# When the correlation is not a single cosine

Dear colleague,

The four-phase formula assumes that the correlation between returning light and pixel gate is one pure cosine. If your laser and gates switch as square waves, that assumption fails, and the computed distance ripples as the target moves. For a model of your germanium-on-silicon pixel at 200 MHz, with an assumed carrier collection time of 0.2 ns, the error reaches 8.02 mm. Here is where it comes from.

**Where the assumption enters**

Let $f$ be the modulation frequency, $\omega=2\pi f$, and $d$ the distance of a static target. Light travels out and back at speed $c$, so its modulation arrives with phase lag $\phi=4\pi f d/c$. Sample $C_k$ is collected with the gate delayed by $k$ quarter periods, $k=0,1,2,3$. The usual premise is

$$C_k=B+A\cos\!\left(\phi-\frac{k\pi}{2}\right),\qquad A>0 .$$

Then $(C_0-C_2)/2=A\cos\phi$ and $(C_1-C_3)/2=A\sin\phi$, which give

$$\phi=\operatorname{atan2}(C_1-C_3,\;C_0-C_2),\qquad A=\tfrac12\sqrt{(C_0-C_2)^2+(C_1-C_3)^2},$$

$$d=\frac{c\,\phi}{4\pi f}\quad\text{modulo}\quad \frac{c}{2f}.$$

Here $\operatorname{atan2}(y,x)$ is the polar angle of the point $(x,y)$. At your frequency the unambiguous range $c/(2f)$ is 749 mm. The subtraction removes $B$, whatever its value. The cosine shape is used in the next step, when the two differences are read as the coordinates of a point on a circle.

**What harmonics do to the circle**

Drop the single cosine and allow

$$C_k=B+\sum_{n\ge1}a_n\cos\!\left[n\left(\phi-\frac{k\pi}{2}\right)+\beta_n\right],\qquad a_n\ge 0,\; a_1>0 .$$

Combine the differences into $Z=\tfrac12[(C_0-C_2)+i(C_1-C_3)]$, whose argument is the computed phase. Each harmonic contributes as follows:

- even $n$: zero, because samples two quarter periods apart are equal;
- $n=1,5,9,\dots$: $a_n e^{i(n\phi+\beta_n)}$;
- $n=3,7,11,\dots$: $a_n e^{-i(n\phi+\beta_n)}$.

The third harmonic therefore turns backwards. With $r_n=a_n/a_1$,

$$Z=a_1e^{i(\phi+\beta_1)}\left[1+r_3e^{-i(4\phi+\beta_1+\beta_3)}+r_5e^{i(4\phi+\beta_5-\beta_1)}+\dots\right].$$

The third and fifth harmonics both turn through $4\phi$ relative to the fundamental, so they belong in the same correction. The seventh and ninth turn through $8\phi$.

Write the computed phase as $\phi+\beta_1+\varepsilon$. The term $\beta_1$ is a fixed offset, which I subtract. To first order in the ratios $r_n$, the argument of the bracket is its imaginary part, so the leading ripple is

$$\varepsilon_4=-r_3\sin(4\phi+\beta_1+\beta_3)+r_5\sin(4\phi+\beta_5-\beta_1).$$

Adding the two sines gives its amplitude,

$$\rho=\sqrt{r_3^2+r_5^2-2r_3r_5\cos(\beta_3+2\beta_1-\beta_5)},\qquad \delta d=\frac{c\,\rho}{4\pi f}.$$

**The ratios for your pixel**

At 1310 nm the photon energy is 0.946 eV. This lies above the direct gap of germanium, 0.8 eV (Waroquiers 2013), and below the fundamental gap of silicon, 1.12 eV (Wing 2021), both compiled values. I therefore let the light create carriers in the germanium and give them a random delay before they reach the gates. The delay has the probability density $e^{-t/\tau}/\tau$, where $\tau$ is the assumed collection time stated above.

I also assume that laser and gate are on for half of each period, that the response is linear, and that each sample covers a whole number of periods. Noise is left out, and constant ambient light adds to $B$ alone.

Two square waves that switch between $+1$ and $-1$, displaced by a phase $x$, have the average product

$$1-\frac{2|x|}{\pi}=\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{\cos nx}{n^2},\qquad |x|\le\pi .$$

Averaging each cosine over the collection delay divides its amplitude by $\sqrt{1+(n\omega\tau)^2}$ and advances its argument by $\beta_n=\arctan(n\omega\tau)$. Hence, for odd $n$,

$$r_n=\frac{1}{n^2}\sqrt{\frac{1+(\omega\tau)^2}{1+(n\omega\tau)^2}} .$$

With $\omega\tau=$ 0.251, the model gives:

| Quantity | Value |
|---|---|
| $r_3$ | 0.0915 |
| $r_5$ | 0.0257 |
| phase ripple amplitude $\rho$ | 0.0668 rad |
| distance ripple amplitude $\delta d$ | 7.97 mm |

The third harmonic alone would give 10.9 mm. The fifth cancels part of it. For instantaneous collection, $\tau=0$, the amplitude is $\rho=1/3^2-1/5^2$, or 8.48 mm. The collection delay thus lowers the ripple slightly in this model, but does not remove it.

**A check with all harmonics kept**

The sum over harmonics has a closed form. With $\sigma=\omega\tau$, the delayed correlation is, for $0\le x\le\pi$,

$$y(x)=1-\frac{2(x+\sigma)}{\pi}+\frac{4\sigma}{\pi}\,\frac{e^{x/\sigma}}{1+e^{\pi/\sigma}},$$

continued by $y(x-\pi)=-y(x)$. It satisfies $y-\sigma y'=1-2x/\pi$, the equation obtained by integrating the delay average by parts, and it joins continuously at the ends. For $0\le\phi\le\pi/2$ the computed phase is

$$\operatorname{atan2}\!\left[-y\!\left(\phi+\tfrac{\pi}{2}\right),\,y(\phi)\right].$$

After subtraction of $\phi+\beta_1$, the largest error is 8.02 mm. The first-order amplitude agrees with it to within a tenth.

The computed signal amplitude $|Z|$ ripples too. To first order its relative change is the real part of the correction in the bracket, with amplitude

$$\sqrt{r_3^2+r_5^2+2r_3r_5\cos(\beta_3+2\beta_1-\beta_5)},$$

which is 11.7 % here. A change in $|Z|$ along a scan is therefore not by itself a change in returned light.

**How to see it, and how to cancel it**

The error repeats when $\phi$ advances by $\pi/2$, which is a target displacement of $c/(8f)$, or 187 mm. A scan over that length shows one full period. The mean of $\varepsilon_4$ over the scan is zero, so to first order the mean phase error gives the offset $\beta_1$.

To cancel the ripple, take a second set of four samples with every gate delayed by a further eighth of a period. This replaces $\phi$ by $\phi-\pi/4$ and reverses the sign of $\varepsilon_4$. Add $\pi/4$ to the second phase, choose its multiple of $2\pi$ so that it lies nearest the first, and average the two.

How much of the ripple survives this averaging? The plot shows the distance error over one ripple period at 200 MHz and a collection time of 0.2 ns, with all harmonics kept and the offset $\beta_1$ subtracted. The error of a single set swings to both sides of zero, while that of the average stays close to zero throughout.

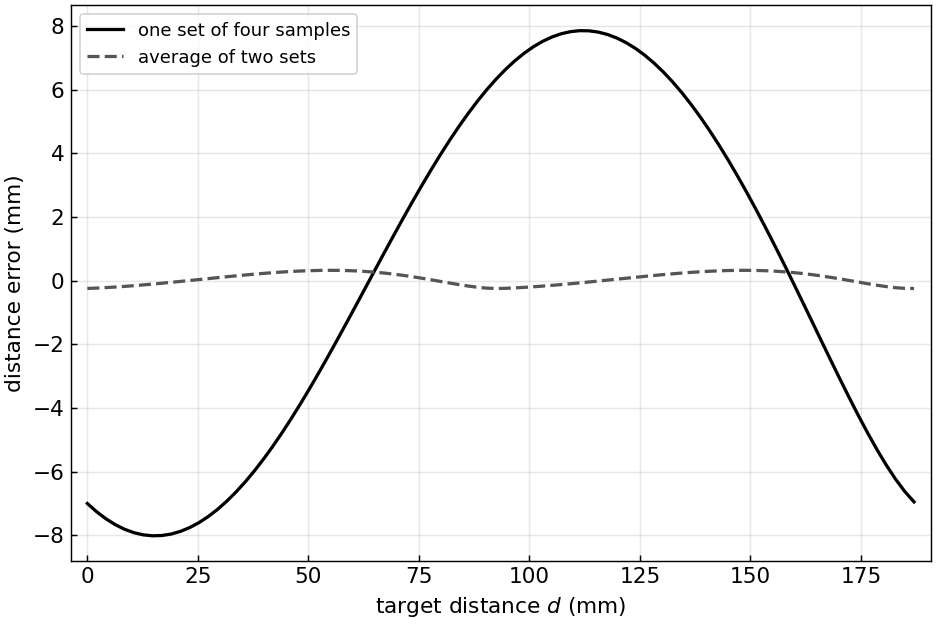

With all harmonics kept and distances spread evenly over one ripple period, the root-mean-square error falls from 5.65 mm to 0.206 mm. 